# Nuclear stopping by a repulsive inverse-square potential

## Premises and conventions

I derive the mean energy that a moving atom hands to the atoms of a target per unit path length, for an inverse-square potential and without expanding in the scattering angle. My premises are these.

1. A projectile of mass $M_1$, laboratory speed $v$ and energy $E=\tfrac12M_1v^2$ meets a target atom of mass $M_2$ that is free and at rest. The motion is classical and non-relativistic.
2. The collision is elastic. At every separation $r$ the potential energy is $V(r)=C/r^2$, where $C>0$ is independent of $E$ and has the dimension of energy times area.
3. The target atoms are placed at random with number density $N$, and the collisions are independent two-body events.
4. I count the energy given to recoiling atoms. Energy loss to electrons is outside the model.

Let $p$ be the impact parameter and $T(p)$ the kinetic energy of the target atom after the collision, in the laboratory frame. By premise 3, a path element $d\ell$ contains on average $N\,d\ell\,2\pi p\,dp$ collisions with impact parameter between $p$ and $p+dp$. The mean energy loss per unit path is therefore $NS_n$, with the nuclear stopping cross-section

$$S_n=\int T\,d\sigma=\int_0^\infty T(p)\,2\pi p\,dp. \tag{1}$$

With this convention $S_n$ is positive and has the same dimension as $C$. To evaluate it I need the energy transfer as a function of the deflection angle, and the deflection angle as a function of $p$.

## Energy transfer at a given deflection

The centre of mass moves uniformly, and the relative coordinate moves like a single particle of reduced mass $\mu$ in the potential $V(r)$. Since the target atom starts at rest, the initial relative speed is $v$. The reduced mass and the energy of the relative motion are

$$\mu=\frac{M_1M_2}{M_1+M_2},\qquad E_r=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E. \tag{2}$$

An elastic collision turns the relative velocity through the centre-of-mass angle $\theta$ and leaves its magnitude unchanged. The initial and final relative velocities are then two sides of an isosceles triangle, and their difference has length $2v\sin(\theta/2)$. In the centre-of-mass frame the momentum of the target atom is $-\mu$ times the relative velocity, so it changes by an amount $Q=2\mu v\sin(\theta/2)$.

A change of momentum is the same in every Galilean frame. In the laboratory the target atom starts with zero momentum, so it ends with kinetic energy $Q^2/2M_2$:

$$T=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{2\mu^2v^2}{M_2}=\frac{4M_1M_2}{(M_1+M_2)^2}\,E. \tag{3}$$

Here $T_m$ is the largest possible transfer, reached at $\theta=\pi$.

## Deflection at a given impact parameter

The force is central, so the relative motion lies in a plane and conserves the angular momentum $\mu vp$. In polar coordinates $(r,\varphi)$ the two conservation laws read

$$r^2\dot\varphi=vp,\qquad E_r=\tfrac12\mu\dot r^2+\frac{E_rp^2}{r^2}+\frac{C}{r^2}. \tag{4}$$

The centrifugal term and the potential have the same dependence on $r$, so I can merge them. I define the length $b$ by

$$b^2=\frac{C}{E_r}, \tag{5}$$

and the energy equation becomes

$$\dot r^2=v^2\left(1-\frac{r_0^2}{r^2}\right),\qquad r_0=\sqrt{p^2+b^2}. \tag{6}$$

The radial velocity vanishes at $r_0$, which is thus the distance of closest approach. Setting $p=0$ identifies $b$ as the closest approach in a head-on collision.

On the outgoing branch I divide $\dot\varphi$ by $\dot r$ and integrate from $r_0$ to infinity. With the substitution $w=r_0/r$, for which $dr/r^2=-dw/r_0$, the angle swept out is

$$\varphi_0=\int_{r_0}^\infty\frac{p\,dr}{r^2\sqrt{1-r_0^2/r^2}}=\frac{p}{r_0}\int_0^1\frac{dw}{\sqrt{1-w^2}}=\frac{\pi}{2}\,\frac{p}{r_0}. \tag{7}$$

The incoming branch sweeps out the same angle, because $|\dot r|$ and $\dot\varphi$ are functions of $r$ alone. An undeflected path sweeps out $\pi$ in total, so the deflection is $\theta=\pi-2\varphi_0$:

$$\theta=\pi(1-x),\qquad x\equiv\frac{p}{\sqrt{p^2+b^2}}. \tag{8}$$

The variable $x$ rises monotonically from 0 in a head-on collision to 1 as $p\to\infty$. Correspondingly $\theta$ falls from $\pi$ to zero, and each deflection belongs to one impact parameter.

## The differential cross-section

Inserting (8) in (3), and solving the definition of $x$ for $p^2$, I obtain

$$T=T_m\cos^2\frac{\pi x}{2},\qquad p^2=b^2\left(\frac{1}{1-x^2}-1\right). \tag{9}$$

The ring area $d\sigma=\pi\,d(p^2)$ is then

$$d\sigma=\pi b^2\,\frac{2x\,dx}{(1-x^2)^2}. \tag{10}$$

From (9), $|dT/dx|=(\pi/2)\,T_m\sin\pi x$. I take cross-sections per unit energy transfer as positive, and division gives

$$\frac{d\sigma}{dT}=\frac{b^2}{T_m}\,\frac{4x}{(1-x^2)^2\sin\pi x},\qquad x=\frac{2}{\pi}\arccos\sqrt{\frac{T}{T_m}}. \tag{11}$$

## The stopping integral

Equations (1), (9) and (10) separate the stopping cross-section into a scale and a pure number:

$$S_n=\pi b^2T_m\,J,\qquad J=\int_0^1\cos^2\frac{\pi x}{2}\;\frac{2x\,dx}{(1-x^2)^2}. \tag{12}$$

The integral converges: at $x=1$ the double zero of the squared cosine cancels the double zero of the denominator. The scale follows from (2), (3) and (5):

$$\pi b^2T_m=\pi C\,\frac{T_m}{E_r}=4\pi C\,\frac{M_1}{M_1+M_2}. \tag{13}$$

The energy has dropped out, because the area $\pi b^2$ falls as $1/E$ while $T_m$ grows as $E$.

To evaluate $J$ I integrate by parts. The factor $2x/(1-x^2)^2$ is the derivative of $1/(1-x^2)$, and the derivative of $\cos^2(\pi x/2)$ is $-(\pi/2)\sin\pi x$. Hence

$$J=\left[\frac{\cos^2(\pi x/2)}{1-x^2}\right]_0^1+\frac{\pi}{2}\int_0^1\frac{\sin\pi x}{1-x^2}\,dx. \tag{14}$$

At the upper limit the numerator of the boundary term vanishes quadratically and its denominator linearly, so that limit contributes zero. At the lower limit the fraction equals 1. The boundary term is therefore $-1$.

I split the remaining integral with the partial fractions

$$\frac{1}{1-x^2}=\frac12\left(\frac{1}{1-x}+\frac{1}{1+x}\right),$$

and express each piece through the sine integral, defined as

$$\operatorname{Si}(z)=\int_0^z\frac{\sin w}{w}\,dw.$$

In the first piece I put $w=\pi(1-x)$. Then $\sin\pi x=\sin w$, and $w$ runs from $\pi$ down to 0; the reversal of the limits absorbs the sign of $dx=-dw/\pi$:

$$\int_0^1\frac{\sin\pi x}{1-x}\,dx=\int_0^\pi\frac{\sin w}{w}\,dw=\operatorname{Si}(\pi). \tag{15}$$

In the second piece I put $w=\pi(1+x)$. Now $\sin\pi x=-\sin w$, and $w$ runs from $\pi$ to $2\pi$:

$$\int_0^1\frac{\sin\pi x}{1+x}\,dx=-\int_\pi^{2\pi}\frac{\sin w}{w}\,dw=\operatorname{Si}(\pi)-\operatorname{Si}(2\pi). \tag{16}$$

Half the sum of (15) and (16), multiplied by $\pi/2$ and added to the boundary term, gives

$$J=\frac{\pi}{4}\bigl[2\operatorname{Si}(\pi)-\operatorname{Si}(2\pi)\bigr]-1. \tag{17}$$

Combining (12), (13) and (17), I arrive at the result

$$\boxed{S_n=4\pi C\,\frac{M_1}{M_1+M_2}\left\{\frac{\pi}{4}\bigl[2\operatorname{Si}(\pi)-\operatorname{Si}(2\pi)\bigr]-1\right\}} \tag{18}$$

With $\operatorname{Si}(\pi)=$ 1.85194 and $\operatorname{Si}(2\pi)=$ 1.41815, the factor in braces is $J=$ 0.7952. Under premises 1 to 4, equation (18) holds for any mass ratio and any energy, and it includes all deflections from zero to $\pi$.

I define the continuous-slowing-down path length $L$ by letting the energy fall at its mean rate, $dE/d\ell=-NS_n$, until it reaches zero. Since $S_n$ is constant, this length is proportional to the initial energy:

$$L=\int_0^E\frac{dE'}{NS_n}=\frac{E}{NS_n}. \tag{19}$$

It is measured along the trajectory.

## The truncated impulse power law

For comparison I construct the impulse model, in which the projectile follows a straight line at constant speed $v$ and the target atom stays in place while the force acts. Let $z$ be the coordinate along the line, so that $r^2=p^2+z^2$. The force has magnitude $2C/r^3$. Its longitudinal component is odd in $z$ and integrates to zero, and its transverse component is $2Cp/r^4$. The momentum transfer is

$$Q_{\rm imp}=\frac1v\int_{-\infty}^\infty\frac{2Cp\,dz}{(p^2+z^2)^2}=\frac{\pi C}{vp^2}, \tag{20}$$

where the substitution $z=p\tan\psi$ reduces the integral to that of $\cos^2\psi$ between $-\pi/2$ and $\pi/2$. From (2), (3) and (5) I have $T_mb^4=8C^2/(M_2v^2)$, so the energy transfer can be written

$$T_{\rm imp}=\frac{Q_{\rm imp}^2}{2M_2}=T_m\left(\frac{p_0}{p}\right)^4,\qquad p_0^2=\frac{\pi b^2}{4}. \tag{21}$$

For $p<p_0$ this exceeds the kinematic maximum $T_m$. I define the truncation by discarding those collisions. For the others, (21) gives $p^2=p_0^2\sqrt{T_m/T}$, and differentiation of $\pi p^2$ yields the power law

$$\frac{d\sigma_{\rm pl}}{dT}=\frac{\pi^2b^2}{8}\,\frac{T_m^{1/2}}{T^{3/2}},\qquad 0<T\le T_m. \tag{22}$$

Its first moment is

$$S_{\rm pl}=\frac{\pi^2b^2}{8}\,T_m^{1/2}\int_0^{T_m}\frac{dT}{\sqrt T}=\pi b^2T_m\,\frac{\pi}{4}. \tag{23}$$

The power law thus has the same dependence on $C$ and on the masses as (18), with $J$ replaced by $\pi/4=$ 0.7854. The full result is larger by 1.25 percent. This comparison depends on the truncation rule: assigning the transfer $T_m$ to the discarded disc would add $\pi p_0^2T_m$ and double (23).

## Bounds that connect the two results

### At equal impact parameter

The function $(1+w)^{-1/2}$ is convex and lies above its tangent $1-w/2$ at $w=0$. With $w=b^2/p^2$, equation (8) then gives $\theta/2\le\pi b^2/(4p^2)$. The sine of a positive angle is smaller than the angle, so (3) and (21) imply $T\le T_{\rm imp}$ at every $p$.

Let $f(P)$ be the fraction of $S_n$ that comes from impact parameters larger than some value $P$. Integrating the inequality over those collisions, I find

$$f(P)\le\frac{1}{S_n}\int_P^\infty T_{\rm imp}\,2\pi p\,dp=\frac{\pi^2}{16J}\,\frac{b^2}{P^2}. \tag{24}$$

The power law therefore overstates the loss outside $p_0$ and omits the loss inside it. Numerical integration of (1), in units of $\pi b^2T_m$, gives 0.3973 for the omitted part and 0.3875 for the excess outside. Their difference is $J-\pi/4=$ 0.0098.

### At equal energy transfer

I divide (11) by (22), using $T=T_m\cos^2(\pi x/2)$:

$$\rho\equiv\frac{d\sigma/dT}{d\sigma_{\rm pl}/dT}=\frac{16\,x\cos^2(\pi x/2)}{\pi^2(1-x^2)^2\sin(\pi x/2)}. \tag{25}$$

For distant collisions, $x\to1$, the cosine behaves as $\pi(1-x)/2$ and $1-x^2$ as $2(1-x)$, so $\rho\to1$. For head-on collisions, $x\to0$, the sine behaves as $\pi x/2$, so $\rho\to32/\pi^3=$ 1.032.

To show that $\rho$ stays between these limits I insert Euler's products for the sine and the cosine. The first factor of the cosine product is $1-x^2$, and its square cancels the same expression in the denominator of (25). With $y=x^2$,

$$\rho=\frac{32}{\pi^3}\prod_{n=1}^\infty\frac{\bigl[1-y/(2n+1)^2\bigr]^2}{1-y/(4n^2)}.$$

The logarithmic derivative is

$$g(y)\equiv\frac{d\ln\rho}{dy}=\sum_{n=1}^\infty\frac{1}{4n^2-y}-\sum_{n=1}^\infty\frac{2}{(2n+1)^2-y}. \tag{26}$$

These series and their derivatives converge uniformly for $0\le y\le1$, which justifies differentiating term by term. At $y=1$ the terms are $1/(4n^2-1)$ and $1/[2n(n+1)]$. Both series telescope to $1/2$, so $g(1)=0$. One more differentiation gives

$$g'(y)=\sum_{n=1}^\infty\frac{1}{(4n^2-y)^2}-\sum_{n=1}^\infty\frac{2}{\bigl[(2n+1)^2-y\bigr]^2}.$$

The first sum exceeds $1/16$, since its first term is at least that large. The second sum is greatest at $y=1$, and there $n(n+1)\ge2$ bounds it:

$$\frac18\sum_{n=1}^\infty\frac{1}{n^2(n+1)^2}<\frac1{16}\sum_{n=1}^\infty\frac{1}{n(n+1)}=\frac1{16}.$$

Thus $g'>0$, and with $g(1)=0$ it follows that $g<0$ for $y<1$. The ratio $\rho$ falls monotonically from $32/\pi^3$ to 1, so the two differential cross-sections differ by at most 3.2 percent at any energy transfer. Since $S_n=\int T\rho\,d\sigma_{\rm pl}$ has a positive weight, I also obtain

$$\frac{\pi}{4}<J<\frac{8}{\pi^2}. \tag{27}$$

The upper bound equals 0.8106, and the value from (17) lies inside the interval.

The bounds (27) come from the ratio $\rho$ of (25), which I plot against $T/T_m$; in this variable the curve is the same for all masses, energies and values of $C$. It rises monotonically from 1 in distant collisions to 1.032 in head-on collisions. Its mean with the weight $T\,d\sigma_{\rm pl}\propto dT/\sqrt{T}$ is $S_n/S_{\rm pl}=4J/\pi=$ 1.0125, which lies nearer the lower limit because the weight favours small transfers.

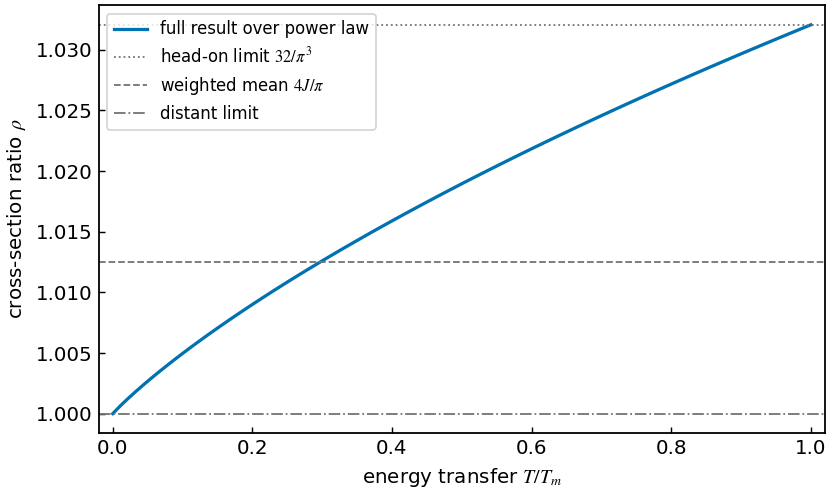

## Numerical illustration: 100 keV Ge in Ge

I take atomic numbers $Z_1=Z_2=$ 32 and masses $M_1=M_2=$ 74 amu, with $E=$ 100 keV. For the model target I assume a random arrangement with $N=$ 44 atoms per nm³.

To fix $C$ I assume an exponentially screened Coulomb potential as a reference,

$$V_s(r)=\frac{K}{r}\exp(-r/a),\qquad K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. The screening length is an assumed parameter, $a=$ 0.01 nm. I require $C/r^2$ to touch $V_s$, with equal value and equal slope. Equality of the logarithmic derivatives, $-2/r=-1/r-1/a$, puts the contact at $r=a$, and equality of the values there gives

$$C=Ka\exp(-1). \tag{28}$$

The numbers that follow belong to this model, with its assumed $a$ and $N$. I find $K=$ 1475 eV nm and $C=$ 5.42 eV nm². For equal masses, (2) and (3) give $E_r=$ 50 keV and $T_m=$ 100 keV. By (5), the head-on distance of closest approach is $b=$ 0.0104 nm.

The table lists $\theta$ from (8), $T$ from (9), $T_{\rm imp}$ from (21), and the fraction $f(p)$ from numerical integration of (1).

| $p/b$ | $p$ (nm) | $\theta$ (degrees) | $T$ (keV) | $T_{\rm imp}$ (keV) | $f(p)$ (percent) |
|---|---|---|---|---|---|
| 1/2 | 0.00521 | 99.5 | 58.3 | 987 | 76.0 |
| 1 | 0.0104 | 52.7 | 19.7 | 61.7 | 44.0 |
| 2 | 0.0208 | 19.0 | 2.72 | 3.86 | 16.3 |
| 4 | 0.0417 | 5.37 | 0.220 | 0.241 | 4.63 |

The first row lies inside $p_0=$ 0.00923 nm, where $T_{\rm imp}$ exceeds $T_m$ and the power law discards the collision. By (24), impact parameters beyond 0.1 nm supply at most 0.84 percent of the stopping at this energy.

With equal masses, (18) reduces to $S_n=2\pi CJ$, which gives $S_n=$ 27.1 eV nm², against $S_{\rm pl}=$ 26.8 eV nm² from the truncated power law. The mean nuclear energy loss in the model target is $NS_n=$ 1.19 keV/nm, and the continuous-slowing-down path length (19) is $L=$ 83.9 nm.